# Where does the $Z\ln Z$ term in the correlation energy of atoms come from?

**Question**

I have seen the correlation energy of a neutral atom with large nuclear charge $Z$ written, in the local density approximation (LDA), as

$$E_c\simeq -AZ\ln Z+BZ .$$

The uniform electron gas has a logarithm at high density, so I suspect that this is the source. But an atom also has a dilute outer region, where the high-density formula cannot be used. How are $A$ and $B$ derived, why does the outer region leave them intact, and would a gradient correction change them? What do the two terms amount to for magnesium?

**Answer**

The logarithm is that of the uniform gas, evaluated at a Wigner–Seitz radius that shrinks as $Z^{-2/3}$. The coefficient $A$ follows from this exponent and from the coefficient of the logarithm in the gas, while $B$ also needs one integral over the shape of the density.

## Premises

I use Hartree atomic units, so energies are in hartree and lengths in bohr. The electrons are nonrelativistic and spin-unpolarised.

**1. The density** $n(r)$ is that of the neutral Thomas–Fermi atom. With $V(r)$ the electrostatic potential and $k_F(r)$ the local Fermi wave number,

$$n=\frac{k_F^3}{3\pi^2},\qquad \frac{k_F^2}{2}=V,\qquad \nabla^2V=4\pi n\quad(r>0),$$

where $rV\to Z$ at the nucleus and $rV\to0$ at infinity.

**2. The functional** is the LDA,

$$E_c=\int n\,\varepsilon_c(r_s)\,d^3r,\qquad r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\tag{1}$$

where $\varepsilon_c$ is the correlation energy per electron of the uniform gas.

**3. The function** $\varepsilon_c(r_s)$ is continuous for $r_s>0$, is bounded for $r_s\ge1$, and obeys the Gell-Mann–Brueckner high-density law

$$\varepsilon_c(r_s)=c_0\ln r_s-c_1+\Delta(r_s),\qquad \lim_{r_s\to0}\Delta(r_s)=0.\tag{2}$$

Equation (2) defines $\Delta$ at every $r_s$, so using it in the dilute region involves no approximation. The constants of this law can be written with the long-wavelength Lindhard function at imaginary frequency, $R(u)=1-u\arctan(1/u)$:

$$c_0=\frac{3}{\pi^3}\int_0^\infty R^2\,du=\frac{1-\ln2}{\pi^2},$$

$$c_1=c_0\left(\frac12+\ln\frac{\pi}{\alpha}\right)-\frac{3}{\pi^3}\int_0^\infty R^2\ln R\,du+\frac{11+4\ln2}{6\pi^2}-\frac14-\varepsilon_{2x}.$$

Here $\alpha=[4/(9\pi)]^{1/3}$. The last term is the second-order exchange energy of Onsager, Mittag and Stephen, $\varepsilon_{2x}=\tfrac16\ln2-3\zeta(3)/(4\pi^2)$, with $\zeta$ the Riemann zeta function; the other terms come from the ring diagrams. Numerically, $c_0$ = 0.03109 and $c_1$ = 0.04692 hartree.

## Step 1: scale $Z$ out of the density

Put

$$V=\frac{Z\,\phi(x)}{r},\qquad r=bZ^{-1/3}x,$$

with a constant $b$ to be chosen. Premise 1 then gives

$$n=\frac{Z^2}{3\pi^2}\left(\frac{2\phi}{bx}\right)^{3/2},\qquad \nabla^2V=\frac{Z^2}{b^3}\,\frac{\phi''}{x}.$$

Both sides of Poisson's equation carry the factor $Z^2$, which cancels. The choice $b=\tfrac12(3\pi/4)^{2/3}$ removes the remaining constants and leaves the Thomas–Fermi equation

$$\phi''=\frac{\phi^{3/2}}{x^{1/2}},\qquad \phi(0)=1,\qquad \phi(\infty)=0.\tag{3}$$

Its solution is positive and decreasing, has a finite slope at the origin, and approaches Sommerfeld's form $12^2/x^3$ at large $x$. The density becomes

$$n=\frac{Z^2}{4\pi b^3}\left(\frac{\phi}{x}\right)^{3/2},\tag{4}$$

which has the form $Z^2f(Z^{1/3}r)$ with a function $f$ independent of $Z$.

The number of electrons in a spherical shell is

$$4\pi r^2n\,dr=Z\,w(x)\,dx,\qquad w=x^{1/2}\phi^{3/2}.$$

By (3), $w=x\phi''=(x\phi'-\phi)'$, and therefore

$$\int_0^\infty w\,dx=\big[x\phi'-\phi\big]_0^\infty=1.$$

So the atom holds $Z$ electrons, and $w$ is a probability density that does not depend on $Z$. I write $\langle g\rangle=\int_0^\infty w\,g\,dx$ for the average of a function $g(x)$.

## Step 2: separate the logarithm

Inserting (4) into the definition of $r_s$ gives

$$r_s=Z^{-2/3}\rho(x),\qquad \rho=3^{1/3}b\left(\frac{x}{\phi}\right)^{1/2}.\tag{5}$$

The functional (1) is then $E_c=Z\langle\varepsilon_c(Z^{-2/3}\rho)\rangle$. Now use (2) together with $\ln r_s=-\tfrac23\ln Z+\ln\rho$. The terms independent of $x$ pass through the average because $\langle1\rangle=1$:

$$\frac{E_c}{Z}=-\frac{2c_0}{3}\ln Z+c_0\langle\ln\rho\rangle-c_1+\big\langle\Delta(Z^{-2/3}\rho)\big\rangle.\tag{6}$$

This splitting requires $\langle|\ln\rho|\rangle$ to be finite. At small $x$, both $w$ and $\rho$ vary as $x^{1/2}$, so the integrand behaves as $x^{1/2}|\ln x|$. At large $x$, Sommerfeld's form gives $w\simeq12^3x^{-4}$ and $\rho\propto x^2$, so the integrand behaves as $x^{-4}\ln x$. Both ends are integrable.

## Step 3: control the dilute region

At fixed $x$, the argument $Z^{-2/3}\rho$ tends to zero as $Z\to\infty$, and so does $\Delta$. The convergence is not uniform in $x$, since $\rho$ grows without bound. To take the limit under the integral we need an integrable bound that is independent of $Z$.

On $0<r_s\le1$, the function $\Delta$ is continuous and has a finite limit at zero, so it is bounded. For $r_s\ge1$, equation (2) gives $|\Delta|\le|\varepsilon_c|+|c_1|+c_0\ln r_s$, with $\varepsilon_c$ bounded by premise 3. Hence there is a constant $M$ such that

$$|\Delta(r_s)|\le M+c_0\max(0,\ln r_s)$$

for all $r_s>0$. For $Z\ge1$ we have $r_s\le\rho$, and thus

$$|\Delta(Z^{-2/3}\rho)|\le M+c_0|\ln\rho|.$$

The right side has a finite average by Step 2. The dominated convergence theorem therefore makes the last term of (6) vanish as $Z\to\infty$, and we obtain

$$\boxed{E_c=-AZ\ln Z+BZ+o(Z)}\tag{7}$$

with

$$A=\frac{2c_0}{3}=\frac{2(1-\ln2)}{3\pi^2},$$

$$B=c_0\left[\ln\big(3^{1/3}b\big)+\frac L2\right]-c_1,\qquad L=\left\langle\ln\frac{x}{\phi}\right\rangle.\tag{8}$$

Here $o(Z)$ denotes a remainder whose ratio to $Z$ tends to zero. The leading coefficient is $A$ = 0.02073 hartree. It does not involve $\phi$: any normalised profile with the same scaling and a finite $\langle|\ln\rho|\rangle$ gives the same $A$.

We can also count the electrons in the dilute region. By (5), $r_s$ exceeds 1 beyond the point $x_1$ where $\rho(x_1)=Z^{2/3}$. For large $Z$, Sommerfeld's form gives $x_1^2\simeq12\,Z^{2/3}/(3^{1/3}b)$, so

$$Z\int_{x_1}^\infty w\,dx\simeq\frac{12^3Z}{3x_1^3}\simeq\frac{9\pi}{\sqrt2}.$$

This number stays finite, so the fraction of the electrons with $r_s>1$ falls as $1/Z$.

## Step 4: evaluate $B$

To find $L$, reduce (3) to first order with Majorana's variables

$$s=\left(\frac{x^3\phi}{12^2}\right)^{1/6},\qquad v=-\left(\frac{16}{3}\right)^{1/3}\frac{\phi'}{\phi^{4/3}}.$$

As $x$ runs from zero to infinity, $s$ rises from 0 to 1, and Sommerfeld's form gives $v=1$ at $s=1$. The definitions imply $x\phi'/\phi=-3s^2v$. Differentiating them and using (3),

$$x\frac{ds}{dx}=\frac s2\,(1-s^2v),\qquad x\frac{dv}{dx}=4s\,(sv^2-1).\tag{9}$$

The ratio of these two equations is

$$(1-s^2v)\frac{dv}{ds}=8\,(sv^2-1).$$

Expand $v=\sum_m a_m(1-s)^m$ with $a_0=1$, and let $p_m=\sum_{k=0}^m a_ka_{m-k}$ be the coefficients of $v^2$. Writing $v\,dv/ds=\tfrac12\,d(v^2)/ds$ and comparing powers of $1-s$ gives, for $m\ge1$,

$$(m+1)\sum_{k=1}^{m}a_ka_{m+1-k}=2(m+8)\,p_m-(m+15)\,p_{m-1}.$$

For $m=1$ this reads $a_1^2-18a_1+8=0$. Near $s=1$ we have $1-s^2v\simeq(2-a_1)(1-s)$, so by (9) a rising $s$ requires $a_1<2$. This selects $a_1=9-\sqrt{73}$. For each $m\ge2$ the relation is linear in $a_m$ and fixes it from the earlier coefficients.

To return to $\phi$ and $x$, divide $x\phi'/\phi=-3s^2v$ by the first equation of (9) and integrate from $\phi(0)=1$:

$$\phi=e^{-6J},\qquad x=12^{2/3}s^2e^{2J},\qquad J(s)=\int_0^s\frac{s'\,v(s')}{1-s'^2v(s')}\,ds'.$$

The weight becomes $w\,dx=24s^2e^{-6J}\,ds/(1-s^2v)$, and so

$$L=\int_0^1\frac{24s^2e^{-6J}}{1-s^2v}\left[\frac23\ln12+2\ln s+8J\right]ds.$$

I keep the series through $a_{20}$ and do this last integral with the eight-point Gauss–Legendre rule. The same procedure returns 1.000 for the integral of $w$, which must equal 1. The result is $L$ = 2.22, and (8) gives $B$ = −0.0048 hartree.

## Step 5: add a gradient correction

A generalised gradient approximation (GGA) replaces $\varepsilon_c$ in (1) by $\varepsilon_c+H(r_s,t)$, where

$$t=\frac{|\nabla n|}{2k_sn},\qquad k_s=\left(\frac{4k_F}{\pi}\right)^{1/2}.$$

Take as further premises that $H(r_s,t)\to H_0(t)$ as $r_s\to0$, and that $|H|\le C\ln(1+t^2)$ for some constant $C$.

At fixed $x$, both $|\nabla n|/n$ and $k_s$ scale as $Z^{1/3}$, so $Z$ drops out of $t$. Explicitly, from (4),

$$t^2=\pi\left(\frac{3}{8b}\right)^2\left(\frac{\phi'}{\phi}-\frac1x\right)^2\left(\frac{bx}{2\phi}\right)^{1/2}.$$

This varies as $x^{-3/2}$ near the nucleus and tends to a constant at large $x$, so $\langle\ln(1+t^2)\rangle$ is finite. Dominated convergence applies again and gives

$$E_c^{\rm GGA}=-AZ\ln Z+\big[B+\langle H_0(t)\rangle\big]Z+o(Z).$$

A gradient correction that meets these premises leaves $A$ unchanged and shifts $B$ by $\langle H_0\rangle$.

## Magnesium

For $Z$ = 12, the two LDA terms of (7) are:

| Term | Value in hartree |
|---|---|
| $-AZ\ln Z$ | −0.618 |
| $BZ$ | −0.0571 |
| Sum | −0.675 |

The logarithmic term is 11 times the linear one. By (6), their sum equals $Z(c_0\ln\bar r_s-c_1)$, where

$$\bar r_s=e^{\langle\ln r_s\rangle}=3^{1/3}b\,e^{L/2}Z^{-2/3}$$

is the geometric mean of $r_s$ over the electrons, here 0.74 bohr. The sum leaves out the remainder $Z\langle\Delta\rangle$, for which the premises give the behaviour as $Z\to\infty$ but no value at finite $Z$. The two-term LDA correlation energy of the Thomas–Fermi model of magnesium is thus −0.675 hartree, or −0.0563 hartree per electron.

A constant gap of $|B|$ = 0.0048 hartree separates the two-term LDA energy per electron, $-A\ln Z+B$, from its logarithmic part alone when both are plotted against $Z$. On the logarithmic axis they are parallel straight lines that fall by 0.0477 hartree for each tenfold increase in $Z$, so the relative weight of $B$ declines only slowly beyond magnesium. Neither line includes the remainder $\langle\Delta\rangle$.

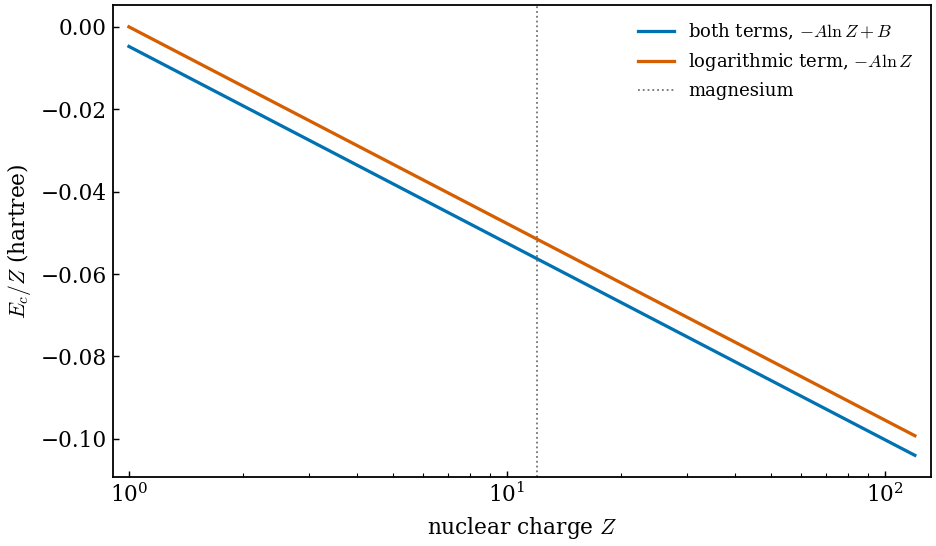

